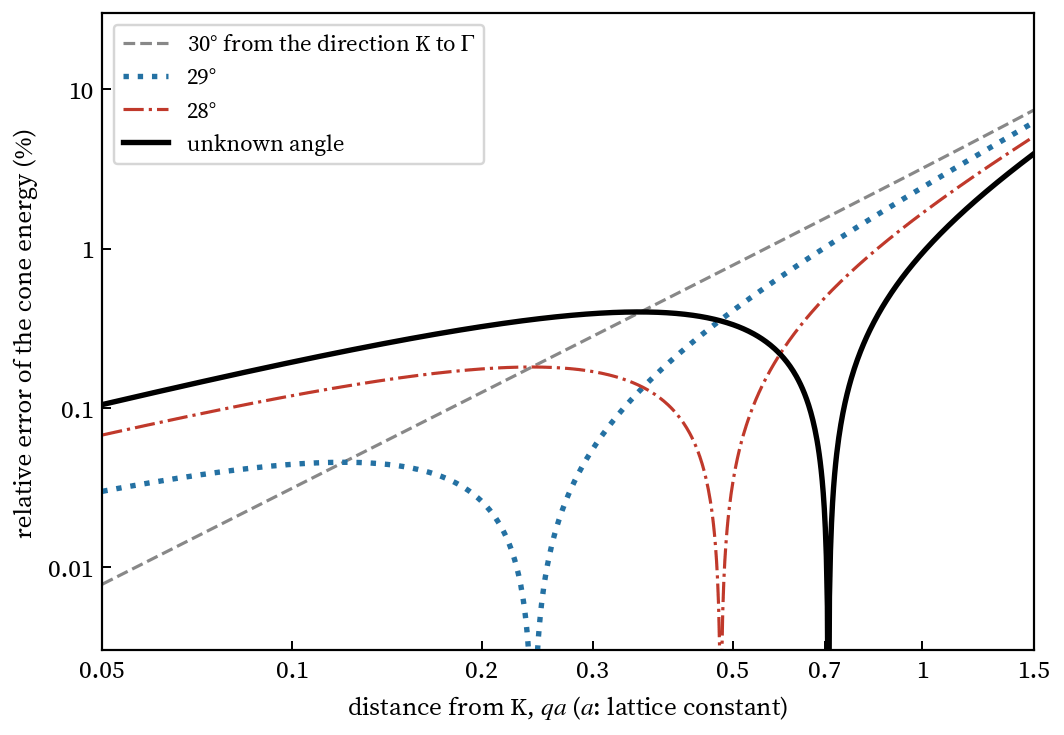

Fresh plot: how far the Dirac cone is off as I walk away from K, for a honeycomb lattice with one orbital per site, equal sites and nearest-neighbour hopping $t$ only. The cone energy is $\tfrac{\sqrt3}{2}\,t\,qa$, and the error is taken relative to the exact tight-binding level. Three directions are labelled by their angle $\theta$ from the line K to Γ. The black one has lost its label, and I want it back without rerunning anything.

What catches my eye is the grey dashed line. It runs over the other three curves and meets each of them at the top of its hump: blue, red and black. Three curves, three summits, one straight line. That smells of two competing terms.

**Guess.** Before the absolute value is taken, the error is

$$\varepsilon \approx c\,(qa)^2 - b\,qa ,$$

with $b$ depending on direction and $c$ nearly the same for all four curves. On the grey line $b$ must vanish: it climbs from about 0.03% at $qa=0.1$ to about 3% at $qa=1$, two decades for one, so it is purely quadratic.

**Does that put the summits on the grey line?** Left of the dip the plotted size is $b\,qa - c\,(qa)^2$. It is largest at $qa = b/2c$, where its value is $b^2/4c$. The grey curve at the same place has $c\,(b/2c)^2 = b^2/4c$. Same number. The guess also says that each summit lies at half the distance of its dip. Blue: 0.12 and 0.24. Red: 0.24 and 0.48. Good.

So the dips are sign changes. On the near side the cone lies below the true level, on the far side above it, and at the dip the two energies agree. The logarithmic axis turns that agreement into a bottomless notch.

**Now use the dips as a ruler.** One degree away from 30° puts the notch at 0.24, two degrees at 0.48. The black notch sits a hair to the right of a labelled tick. Reading it there and dividing by 0.24 gives just under 3. So the black direction is about three degrees from 30°.

But on which side, 27° or 33°? The linear term is trigonal warping. Expanding the level around K gives

$$b = \frac{\cos 3\theta}{4\sqrt3}, \qquad c \approx \frac{1}{32}\ \text{ near } 30^\circ .$$

Beyond 30° the cosine turns negative, both terms in $\varepsilon$ become positive, and nothing can cancel. A 33° curve would stay above the grey line over this range, with no notch at all. The notch itself therefore picks the Γ side: 27°.

The ruler comes out of the same formula. The dip lies at

$$qa = \frac{b}{c} \approx \frac{8}{\sqrt3}\cos 3\theta ,$$

and for 29° that is $4.62 \times 0.0523 = 0.242$, where the blue curve has it. The hopping $t$ has dropped out, since it scales the cone and the exact level alike. I can find the angle without knowing the energy scale of the bands.

**Second measurement, away from the notch.** I'd like a check that doesn't use the dip. At the left edge, $qa=0.05$, the linear term dominates and higher orders hardly matter. The black curve starts slightly above the 0.1% tick; I take 0.105%, or 0.00105 as a fraction. The quadratic term has already taken a little away, so I put it back:

$$b\,qa \approx 0.00105 + \frac{0.05^2}{32} = 0.00113 .$$

Then

$$\cos 3\theta \approx \frac{4\sqrt3 \times 0.00113}{0.05} = 0.157, \qquad 3\theta \approx 81^\circ, \qquad \theta \approx 27^\circ .$$

Misreading the start by 0.005 percentage points would shift the angle by only about 0.1°. The two ends of the argument agree, so I'm writing **27°** next to the black curve.

One reservation about the label: $\cos 3\theta$ doesn't change under $\theta \to -\theta$ or under a turn by 120°. The curve fixes the direction only up to the symmetry of the K point, so 93° would have drawn exactly the same line.

**To keep in mind when choosing a cut for a cone fit.** Compare the order of the four curves at the left edge with their order at the right edge: it is completely reversed. Close to K, the warping term is the whole trouble, and 30° is the best direction because it has none. Far out, the quadratic term is the trouble, and the same warping now pays part of it back. Black, the worst of the four at the start, finishes as the best. A small error at one chosen $q$ is therefore no proof of a good cone; it may be a notch. The slope towards K tells me which term I'm dealing with.

Run time: the calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared, so the time is rough.
